# Hartree–Fock energy of $n$ spin-aligned electrons on a ring: how do divergent integrals give a finite answer?

Take $n$ electrons, all with the same spin, confined to a circle of radius $R$ and repelling through the Coulomb potential measured along the straight line between them. I want to put them in plane waves and calculate the Hartree–Fock energy. My Coulomb integral is proportional to $\int_0^{2\pi}d\phi/\sin(\phi/2)$, which diverges at both ends, and the exchange integral diverges in the same way.

How do I get a finite closed formula for general $n$, and why is the plane-wave determinant self-consistent? Also, for two electrons with angular momenta $0$ and $1$ I find a kinetic energy $1/(2R^2)$. What has to be assumed for the total to be $1/(4R^2)+2/(\pi R)$ instead? Finally, what number should come out for three electrons at $r_s=\pi R/n=1$?

---

## Answer

The Coulomb and exchange terms of each pair have to be combined before integrating. The combined integrand is bounded, because an antisymmetric pair function vanishes where the two electrons meet. The two-electron kinetic energy is decided by the boundary condition, which is one of the premises below.

### 1. Premises and conventions

**Units.** I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in bohr and energies in hartree.

**Geometry.** The ring has zero thickness, and electron $j$ sits at angle $\theta_j$. The distance between two electrons is the chord

$$r_{jk}=2R\left|\sin\frac{\theta_k-\theta_j}{2}\right|.$$

**Hamiltonian.** The electrons are nonrelativistic, and there is no external potential and no neutralising background:

$$\hat H=-\frac{1}{2R^2}\sum_{j=1}^n\frac{\partial^2}{\partial\theta_j^2}+\sum_{j<k}v(\theta_k-\theta_j),\qquad v(\phi)=\frac{1}{2R\,|\sin(\phi/2)|}.\tag{1}$$

**Spin.** All spins are aligned. The spin function is then symmetric, so the spatial function is antisymmetric. It is taken to be one Slater determinant of smooth orbitals, orthonormal with respect to the measure $d\theta$.

**Boundary condition.** Each orbital $u$ obeys

$$u(\theta+2\pi)=(-1)^{n-1}u(\theta).\tag{2}$$

The orbitals are thus periodic for odd $n$ and antiperiodic for even $n$. Section 4 shows that this choice allows an occupied set symmetric about zero angular momentum, and section 8 treats even $n$ with periodic orbitals. The normalised plane waves are

$$\chi_m(\theta)=\frac{e^{im\theta}}{\sqrt{2\pi}},$$

with kinetic energy $m^2/(2R^2)$. By (2), $m$ is an integer for odd $n$ and half an odd integer for even $n$. In both cases the difference of two allowed values is an integer.

**Density parameter.** The arc length per electron is defined to be $2r_s$, so

$$r_s=\frac{\pi R}{n}.\tag{3}$$

### 2. The energy of a determinant is finite

First replace $1/r_{jk}$ by the bounded function $1/\sqrt{r_{jk}^2+\delta^2}$ with $\delta>0$. All integrals then exist, and the Slater–Condon rules give, for orthonormal orbitals $u_1,\dots,u_n$ of the same spin,

$$E=\frac{1}{2R^2}\sum_a\int_0^{2\pi}|u_a'|^2\,d\theta+\sum_{a<b}(J_{ab}-K_{ab}),$$

where $J_{ab}$ and $K_{ab}$ are the Coulomb and exchange integrals. Their difference can be written as one integral:

$$J_{ab}-K_{ab}=\frac12\int_0^{2\pi}\!\!\int_0^{2\pi}\big|u_a(\theta)u_b(\theta')-u_b(\theta)u_a(\theta')\big|^2\,v(\theta'-\theta)\,d\theta\,d\theta'.\tag{4}$$

To verify this, expand the squared modulus. The two direct terms each give $J_{ab}/2$, and the two cross terms each give $-K_{ab}/2$.

Now let $\delta\to0$. The softened potential increases monotonically to the Coulomb potential and is multiplied by a non-negative function, both in (4) and in the $n$-electron expectation value. The monotone convergence theorem therefore carries the energy formula over to the Hamiltonian (1), with (4) as the meaning of $J_{ab}-K_{ab}$.

The limit is finite. The expression inside the modulus is smooth and vanishes at $\theta'=\theta$, so its square is of order $(\theta'-\theta)^2$, while $v$ grows as $1/|\theta'-\theta|$. Their product is bounded and goes to zero at contact.

### 3. The pair energy of two plane waves

Take $u_a=\chi_m$ and $u_b=\chi_{m'}$, and set $p=|m-m'|$ and $\phi=\theta'-\theta$. Then

$$\big|\chi_m(\theta)\chi_{m'}(\theta')-\chi_{m'}(\theta)\chi_m(\theta')\big|^2=\frac{1-\cos p\phi}{2\pi^2}.$$

Since $p$ is an integer, the integrand of (4) is a $2\pi$-periodic function of $\phi$. One angular integration gives a factor $2\pi$, and the pair energy becomes

$$V_p=\frac{1}{2\pi}\int_0^{2\pi}\frac{1-\cos p\phi}{2R\sin(\phi/2)}\,d\phi=\frac{1}{\pi R}\int_0^\pi\frac{\sin^2px}{\sin x}\,dx,\tag{5}$$

with $x=\phi/2$. In the first form, the $1$ is your divergent Coulomb integral and the cosine is your divergent exchange integral.

To evaluate (5), use

$$2\sin x\,\sin(2k-1)x=\cos(2k-2)x-\cos2kx.$$

Summed over $k=1,\dots,p$, the right side telescopes to $1-\cos2px=2\sin^2px$. Hence

$$\frac{\sin^2px}{\sin x}=\sum_{k=1}^p\sin(2k-1)x.$$

Each sine integrates to $2/(2k-1)$ on $[0,\pi]$, which gives

$$V_p=\frac{S_p}{\pi R},\qquad S_p=\sum_{k=1}^p\frac{2}{2k-1}.\tag{6}$$

The first values are $S_1=2$, $S_2=8/3$ and $S_3=46/15$, and the empty sum gives $V_0=0$. Every term of $S_p$ is positive, so $V_p$ increases strictly with $p$.

### 4. Which plane waves to occupy

Order the occupied angular momenta as $m_1<m_2<\dots<m_n$. The energy of their determinant is

$$E=\frac{1}{2R^2}\sum_{a=1}^n m_a^2+\sum_{a<b}V_{m_b-m_a}.\tag{7}$$

The kinetic term is smallest when the $n$ allowed values of smallest $|m|$ are occupied. Under (2) these are

$$m_a=a-\frac{n+1}{2},\qquad a=1,\dots,n,\tag{8}$$

which run in unit steps from $-M$ to $M$, with $M=(n-1)/2$. Their sum, the total angular momentum, is zero.

For the interaction, note that distinct allowed values differ by at least one, so any ordered set has $m_b-m_a\ge b-a$. Because $V_p$ increases with $p$, each pair term is at least $V_{b-a}$. A consecutive set reaches this bound for all pairs at once.

The set (8) thus minimises both terms of (7). It gives the lowest plane-wave determinant at every radius.

### 5. The determinant is a product of chords

Put $z_j=e^{i\theta_j}$. With the set (8), row $j$ of the determinant contains the entries $e^{-iM\theta_j}z_j^{a-1}/\sqrt{2\pi}$. Taking the common factor out of each row leaves a Vandermonde determinant:

$$\Phi=\frac{\det[\chi_{m_a}(\theta_j)]}{\sqrt{n!}}=\frac{e^{-iM\sum_j\theta_j}}{\sqrt{n!\,(2\pi)^n}}\prod_{j<k}(z_k-z_j).$$

Each factor can be written as

$$z_k-z_j=2i\,e^{i(\theta_j+\theta_k)/2}\sin\frac{\theta_k-\theta_j}{2}.$$

Every angle occurs in $n-1$ pairs, so these exponentials multiply to $e^{iM\sum_j\theta_j}$ and cancel the phase in front. What remains is

$$\Phi=\frac{i^{\,n(n-1)/2}}{\sqrt{n!\,(2\pi)^n}}\prod_{j<k}2\sin\frac{\theta_k-\theta_j}{2}.\tag{9}$$

In the sector $0\le\theta_1<\dots<\theta_n<2\pi$ every sine is positive and each factor equals $r_{jk}/R$. There $\Phi$ is a constant times the product of all chord lengths, and in the other sectors antisymmetry supplies the sign. Advancing one angle by $2\pi$ reverses $n-1$ of the sines, in agreement with (2).

### 6. Self-consistency

Varying the orbitals in the energy of section 2 gives

$$\delta E=2\,\mathrm{Re}\sum_a\langle\delta u_a|\hat Fu_a\rangle,$$

where the Fock operator, with its direct and exchange parts under one integral sign, is

$$(\hat Ff)(\theta)=-\frac{f''(\theta)}{2R^2}+\sum_b\int_0^{2\pi}u_b^*(\theta')\big[u_b(\theta')f(\theta)-u_b(\theta)f(\theta')\big]v(\theta'-\theta)\,d\theta'.$$

For smooth $f$ obeying (2), the bracket vanishes at least linearly at contact, so the integral exists. The integrand is periodic in $\theta'$, because the signs from (2) occur in pairs.

Insert $u_b=\chi_{m_b}$ and $f=\chi_m$, for any allowed $m$, occupied or not. The term $b$ of the sum becomes

$$\chi_m(\theta)\,\frac{1}{2\pi}\int_0^{2\pi}\frac{1-e^{i(m-m_b)\phi}}{2R\sin(\phi/2)}\,d\phi.$$

The imaginary part of the integrand is bounded and changes sign under $\phi\to2\pi-\phi$, so it integrates to zero. The real part is the integral (5). Therefore

$$\hat F\chi_m=\lambda_m\chi_m,\qquad\lambda_m=\frac{m^2}{2R^2}+\sum_{b=1}^nV_{|m-m_b|}.\tag{10}$$

The plane waves are eigenfunctions of the Fock operator that they generate, so they solve the Hartree–Fock equations. The first variation reduces to $\delta E=2\sum_a\lambda_{m_a}\mathrm{Re}\langle\delta u_a|u_a\rangle$, which vanishes for variations that preserve the normalisation.

The occupied orbitals are also the lowest eigenfunctions. The occupied set is symmetric, so $\lambda_{-m}=\lambda_m$. Raising $m$ by one adds a term at one end of the sum in (10) and removes a term at the other end:

$$\lambda_{m+1}-\lambda_m=\frac{2m+1}{2R^2}+V_{m+M+1}-V_{|m-M|}.$$

For $m\ge0$ we have $m+M+1>|m-M|$, so this difference is positive. The orbital energies increase with $|m|$, and the set (8) obeys the aufbau rule.

### 7. Summing the energy

**Kinetic part.** From (8) and the sums of the first $n$ integers and their squares,

$$\sum_{a=1}^nm_a^2=\frac{n(n+1)(2n+1)}{6}-\frac{n(n+1)^2}{4}=\frac{n(n^2-1)}{12}.$$

The total kinetic energy is therefore

$$T=\frac{n(n^2-1)}{24R^2}.\tag{11}$$

**Interaction part.** Among $n$ consecutive values there are $n-p$ pairs with difference $p$. With (6), the total interaction energy is

$$U=\sum_{p=1}^{n-1}(n-p)V_p=\frac{1}{\pi R}\sum_{p=1}^{n-1}(n-p)\sum_{k=1}^p\frac{2}{2k-1}.$$

Exchange the order of summation. A given $k$ occurs for $p=k,\dots,n-1$, and its total weight is

$$\sum_{p=k}^{n-1}(n-p)=\frac{(n-k)(n-k+1)}{2}.$$

This weight vanishes at $k=n$, so the sum over $k$ can be extended to $n$:

$$U=\frac{1}{\pi R}\sum_{k=1}^n\frac{(n-k)(n-k+1)}{2k-1}.$$

Now put $q=k-\tfrac12$. The numerator becomes $(n-q)^2-\tfrac14$ and the denominator $2q$, so

$$\frac{(n-k)(n-k+1)}{2k-1}=\frac{n^2-\frac14}{2q}-n+\frac q2.$$

The three sums needed are $\sum_k1/q=S_n$, $\sum_kn=n^2$ and $\sum_kq=n^2/2$. They give

$$U=\frac{1}{\pi R}\left[\left(\frac{n^2}{2}-\frac18\right)S_n-\frac{3n^2}{4}\right].\tag{12}$$

**Digamma form.** The digamma function $\psi=\Gamma'/\Gamma$ satisfies $\psi(x+1)=\psi(x)+1/x$ and $\psi(\tfrac12)=-\gamma-2\ln2$, where $\gamma$ is Euler's constant. Applying the recurrence $n$ times from $x=\tfrac12$ yields

$$S_n=\psi\!\left(n+\tfrac12\right)+2\ln2+\gamma.$$

**Result.** Divide (11) and (12) by $n$ and substitute $R=nr_s/\pi$ from (3). The Hartree–Fock energy per electron, $\varepsilon=(T+U)/n$, is

$$\boxed{\;\varepsilon=\frac{\pi^2}{24\,r_s^2}\left(1-\frac1{n^2}\right)+\frac{1}{r_s}\left\{\left(\frac12-\frac1{8n^2}\right)\left[\psi\!\left(n+\tfrac12\right)+2\ln2+\gamma\right]-\frac34\right\}\;}\tag{13}$$

This holds for every $n\ge1$ and $r_s>0$, for aligned spins with the Hamiltonian (1) and the boundary condition (2). It is the energy of the uniform-density Hartree–Fock solution, which is stationary among determinants and lowest among plane-wave determinants. By the variational principle it is an upper bound to the lowest spin-aligned energy per electron under the same boundary condition.

### 8. Consequences

**One electron.** For $n=1$ the kinetic term is zero and the braces contain $\tfrac38\cdot2-\tfrac34=0$. A single electron has no self-interaction in (13).

**Two electrons.** The occupied values are $m=\pm\tfrac12$, and $r_s=\pi R/2$. The kinetic coefficient in (13) is $\pi^2/32$, and the braces contain $\tfrac{15}{32}\cdot\tfrac83-\tfrac34=\tfrac12$. The total energy is

$$E=2\left(\frac{\pi^2}{32\,r_s^2}+\frac{1}{2r_s}\right)=\frac{1}{4R^2}+\frac{2}{\pi R}.$$

The second term is the single pair energy $V_1$, as (7) requires.

**Even $n$ with periodic orbitals.** If $m$ is required to be an integer, the argument of section 4 selects $m=-n/2+1,\dots,n/2$ or its mirror image. This is the set (8) shifted by $\pm\tfrac12$. The differences between occupied values are unchanged, so $U$ is unchanged. Since $\sum_am_a=0$, the kinetic energy becomes

$$\frac{1}{2R^2}\sum_{a=1}^n\left(m_a\pm\tfrac12\right)^2=T+\frac{n}{8R^2}.$$

For $n=2$ this is your $1/(2R^2)$. Your value belongs to periodic orbitals, and $1/(4R^2)$ belongs to antiperiodic ones.

**Many electrons.** As $n\to\infty$ at fixed $r_s$, the kinetic energy per electron tends to $\pi^2/(24r_s^2)$. Because $\psi(n+\tfrac12)-\ln n\to0$, the braces in (13) equal

$$\tfrac12\ln n+\ln2+\tfrac{\gamma}{2}-\tfrac34$$

plus terms that vanish in the limit. The energy per electron of this charged ring therefore grows logarithmically with $n$.

The full energy (13) is compared with its large-$n$ form at $r_s=1$, with curves drawn continuously although only integer $n$ is physical. The large-$n$ form is a straight line on the logarithmic axis, and $\varepsilon$ approaches it from below, lying only 0.086 hartree under it at $n=3$. The kinetic part levels off at 0.411 hartree, so the continued growth comes from the interaction part.

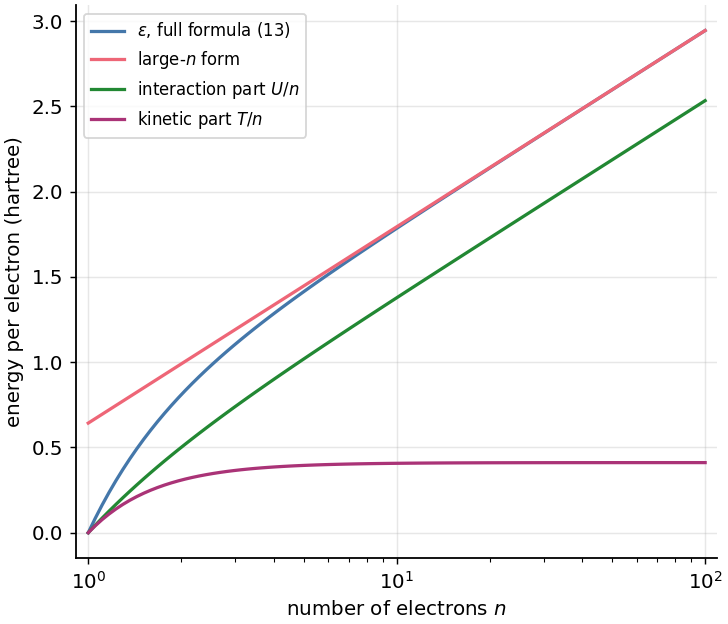

### 9. Three electrons at $r_s=1$

For $n=3$ the orbitals are periodic, with $m=-1,0,1$. The radius is $R=3/\pi$, or 0.9549 bohr, so $\pi R=3$. Equation (6) gives $V_1=2/3$ and $V_2=8/9$. Two pairs have $p=1$ and one has $p=2$, so

$$T=\frac{1}{R^2}=\frac{\pi^2}{9},\qquad U=2V_1+V_2=\frac{20}{9}.$$

The chord product (9) gives a check on $U$ that does not use the pair energies. Its squared modulus is

$$|\Phi|^2=\frac{1}{6(2\pi)^3}\prod_{j<k}\big[2-2\cos(\theta_k-\theta_j)\big].$$

Integrating the two factors that contain $\theta_3$ gives $2\pi(4+2\cos\phi)$, with $\phi=\theta_2-\theta_1$. The three pairs contribute equally to $U$, and the integral over $\theta_1$ supplies another $2\pi$. With $s=\sin(\phi/2)$,

$$U=\frac{1}{4\pi}\int_0^{2\pi}\frac{(2-2\cos\phi)(4+2\cos\phi)}{2Rs}\,d\phi=\frac{1}{\pi R}\int_0^{2\pi}(3s-2s^3)\,d\phi.$$

The integrals of $s$ and $s^3$ are $4$ and $8/3$. Hence $U=20/(3\pi R)=20/9$, as before.

The orbital energies from (10) and the terms of (13) are:

| Quantity | Closed form | Value in hartree |
|---|---|---|
| Orbital energy $\lambda_0$ | $2V_1$ | 1.333333 |
| Orbital energy $\lambda_{\pm1}$ | $1/(2R^2)+V_1+V_2$ | 2.103867 |
| Kinetic energy per electron | $\pi^2/27$ | 0.365541 |
| Interaction energy per electron | $(\tfrac12-\tfrac1{72})S_3-\tfrac34=\tfrac{20}{27}$ | 0.740741 |

For three spin-aligned electrons at $r_s=1$ the total Hartree–Fock energy is 3.318845 hartree, and the energy per electron is $\varepsilon=(\pi^2+20)/27$, or **1.106282 hartree**.